# Incoherent series law for reflecting grain boundaries

## Statement

A metal line is crossed by $N$ identical plane grain boundaries, perpendicular to the current, with mean spacing $D$. Each reflects an electron with probability $R$, where $0<R<1$, whatever its angle of incidence. If no phase memory survives between boundaries, the transmission probability $T_N$ of the whole stack obeys

$$\frac{1-T_N}{T_N}=N\,\frac{R}{1-R}.$$

If the boundaries are the sole source of backscattering, they give the line the resistivity

$$\rho_b=\frac43\,\rho_0\lambda\,\frac{R}{D(1-R)} .$$

Here $\rho_0$ and $\lambda$ are the resistivity and mean free path of a boundary-free crystal of the same metal. Their product is fixed by the Fermi wavenumber $k_F$,

$$\rho_0\lambda=\frac{3\pi^2\hbar}{e^2k_F^2},$$

so $\rho_b$ does not depend on $\lambda$.

## Premises and conventions

- The metal is a degenerate free-electron gas with a spherical Fermi surface, mass $m$, Fermi velocity $v_F=\hbar k_F/m$ and density $n=k_F^3/(3\pi^2)$. The charge of an electron is $-e$.
- $R$ is the same from both sides of a boundary and does not vary with energy near the Fermi level. The single-boundary transmission is $T=1-R$.
- Inside a grain the phase is randomised, but the direction of motion is kept. Probabilities of different paths therefore add.
- Side walls reflect specularly and leave the velocity along the line unchanged.
- The response is linear in the voltage, and the cross-section $A$ is wide enough for the transverse modes to be counted as a continuum.
- $Z$ denotes a resistance. The length assigned to $N$ boundaries is $L=ND$.

The boundary-free crystal serves to define $\rho_0\lambda$. With a relaxation time $\lambda/v_F$, the Drude formula gives

$$\rho_0\lambda=\frac{mv_F}{ne^2}=\frac{\hbar k_F\,3\pi^2}{e^2k_F^3}=\frac{3\pi^2\hbar}{e^2k_F^2}.$$

## Values for a model line

Take a model metal line with grains of 100 nm and a square cross-section of side 100 nm. The Fermi wavenumber is assumed to be 17 nm$^{-1}$, and the reflection probability is assumed to be $R=$ 0.3. The results belong to this model:

| Quantity | Value |
|---|---|
| $\rho_0\lambda$ | 421 Ω nm² |
| Sharvin resistance times area, $\tfrac43\rho_0\lambda$ | 561 Ω nm² |
| Boundary resistivity $\rho_b$ | 2.41 nΩ m |

The transmission and the total resistance between two reservoirs follow from the series law:

| $N$ | $T_N$ | $Z$ (Ω) |
|---|---|---|
| 1 | 0.700 | 0.0802 |
| 10 | 0.189 | 0.297 |
| 100 | 0.0228 | 2.46 |

## First derivation: multiple reflections and the Sharvin resistance

**Adding one boundary.** Let a stack of $N$ boundaries have transmission $T_N$ and reflection $R_N=1-T_N$. The boundaries are identical and phases play no part, so these probabilities are the same from both ends. Place one more boundary behind the stack.

An electron that has passed the stack may cross the new boundary at once. It may also be reflected there, be reflected back by the stack, and try again. Each such round trip has probability $RR_N$. Summing over the number $j$ of round trips gives

$$T_{N+1}=T_NT\sum_{j=0}^{\infty}(RR_N)^j=\frac{T_NT}{1-RR_N}.$$

The series converges because $RR_N<1$. The denominator is

$$1-(1-T)(1-T_N)=T+T_N-TT_N .$$

Taking the reciprocal of $T_{N+1}$ and subtracting 1,

$$\frac1{T_{N+1}}-1=\left(\frac1{T_N}-1\right)+\left(\frac1T-1\right).$$

The quantity $(1-T)/T$ is therefore additive. One boundary contributes $R/(1-R)$, and induction from $N=1$ gives

$$\frac{1-T_N}{T_N}=\frac{NR}{1-R}.$$

**Counting modes.** The transverse wavevectors of the propagating modes fill a disk of radius $k_F$. Per spin their number is

$$M=A\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{Ak_F^2}{4\pi}.$$

With reflectionless contacts to two reservoirs, the Landauer formula gives the conductance $(2e^2/h)MT_N$. For $T_N=1$ this defines the Sharvin resistance

$$Z_S=\frac{h}{2e^2M}=\frac{4\pi^2\hbar}{e^2k_F^2A}=\frac43\,\frac{\rho_0\lambda}{A}.$$

**Separating the contact term.** The line with boundaries has

$$Z=\frac{Z_S}{T_N}=Z_S+Z_S\,\frac{NR}{1-R}.$$

The first term remains when the boundaries are removed. The second is proportional to $N$ and is the boundary resistance. Multiplying it by $A/L=A/(ND)$ gives

$$\rho_b=\frac{Z_SA}{D}\,\frac{R}{1-R}=\frac43\,\rho_0\lambda\,\frac{R}{D(1-R)}.\qquad\blacksquare$$

## Second derivation: a persistent random walk and the Einstein relation

This route uses an infinitely long line with equal grains and no reservoirs. It follows one electron in time.

**Displacement.** Let $u$ be the cosine of the angle between the velocity and the line. Transmission keeps $u$, and specular reflection changes its sign, so $|u|$ is conserved. Between two encounters with boundaries the electron traverses one grain, and its displacement is $s_iD$ with $s_i=\pm1$. At each encounter the sign is kept with probability $1-R$ and reversed with probability $R$, independently of earlier encounters. Hence

$$\langle s_is_{i+k}\rangle=c^k,\qquad c=(1-R)-R=1-2R.$$

After $p$ traversals the mean square displacement is

$$\langle x^2\rangle=D^2\left[p+2\sum_{k=1}^{p-1}(p-k)c^k\right]
=D^2\left[p\,\frac{1+c}{1-c}-\frac{2c(1-c^p)}{(1-c)^2}\right].$$

Since $|c|<1$, the last term stays bounded as $p$ grows. With $(1+c)/(1-c)=(1-R)/R$,

$$\lim_{p\to\infty}\frac{\langle x^2\rangle}{p}=D^2\,\frac{1-R}{R}.$$

**Diffusion coefficient.** One traversal takes the time $D/(v_F|u|)$, so $p$ traversals take $t=pD/(v_F|u|)$. Electrons with a given $|u|$ diffuse along the line with the coefficient

$$K(|u|)=\lim_{t\to\infty}\frac{\langle x^2\rangle}{2t}=\frac{v_F|u|D}{2}\,\frac{1-R}{R}.$$

On a spherical Fermi surface $|u|$ is uniformly distributed between 0 and 1, and its mean is $\tfrac12$. The mean diffusion coefficient is

$$\bar K=\frac{v_FD}{4}\,\frac{1-R}{R}.$$

**Conductivity.** All classes of $|u|$ are driven by the same mean gradient of the electrochemical potential, so their conductivities add. The density of states at the Fermi level, both spins included, is

$$g=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{mv_F^2}.$$

The Einstein relation for a degenerate gas then gives

$$\frac1{\rho_b}=e^2g\bar K=\frac{3ne^2}{4mv_F}\,\frac{D(1-R)}{R}.$$

Inserting $mv_F/(ne^2)=\rho_0\lambda$ and inverting,

$$\rho_b=\frac43\,\rho_0\lambda\,\frac{R}{D(1-R)}.\qquad\blacksquare$$

## What each route assumes

Both routes use the premises listed above, in particular an angle-independent $R$, lost phase memory and no change of direction inside the grains. They differ in the following points.

| | Multiple reflections | Random walk |
|---|---|---|
| Line | finite, any $N\ge1$ | infinite, long-time limit |
| Ends | reflectionless contacts to reservoirs | none |
| Link to resistance | Landauer formula | Einstein relation |
| Contact resistance | appears and is separated | does not appear |
| Grain lengths | enter through the mean $D=L/N$ | taken as equal |
| Angle at a boundary | not used beyond the constancy of $R$ | $\lvert u\rvert$ conserved |

The first route yields both the series law and the resistivity. The second yields the resistivity without using the series law.

## Consequences

**Backscattering length.** Define $\ell_b=D(1-R)/R$. The series law becomes

$$T_N=\frac{\ell_b}{\ell_b+L},\qquad \rho_b=\frac{4}{3}\,\frac{\rho_0\lambda}{\ell_b}.$$

At $L=\ell_b$ the boundary resistance equals the Sharvin resistance. In the model line $\ell_b$ is 233 nm.

**Weight of the direct path.** An electron crosses all $N$ boundaries without any reflection with probability $(1-R)^N$. For $N=$ 10 in the model line this is 0.0282, while $T_N$ is 0.189. The difference is carried by paths with internal reflections.

The two probabilities coincide for a single boundary and then separate: the direct path falls off along a straight line on the logarithmic scale, while $T_N$ decreases ever more gently. Both are plotted against $N$ at fixed $R=$ 0.3, with continuous curves drawn through the integer values of $N$.

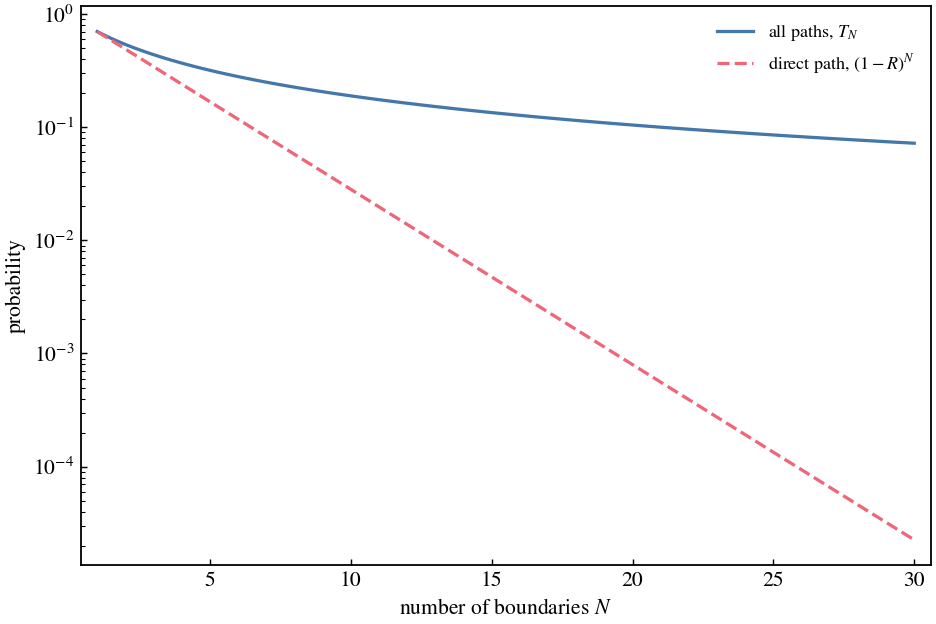

**Reflection from resistivity.** Solving the result for $R$ gives

$$R=\frac{y}{1+y},\qquad y=\frac{3D\rho_b}{4\rho_0\lambda}.$$

For the model line, a made-up boundary resistivity of 4 nΩ m corresponds to $R=$ 0.416.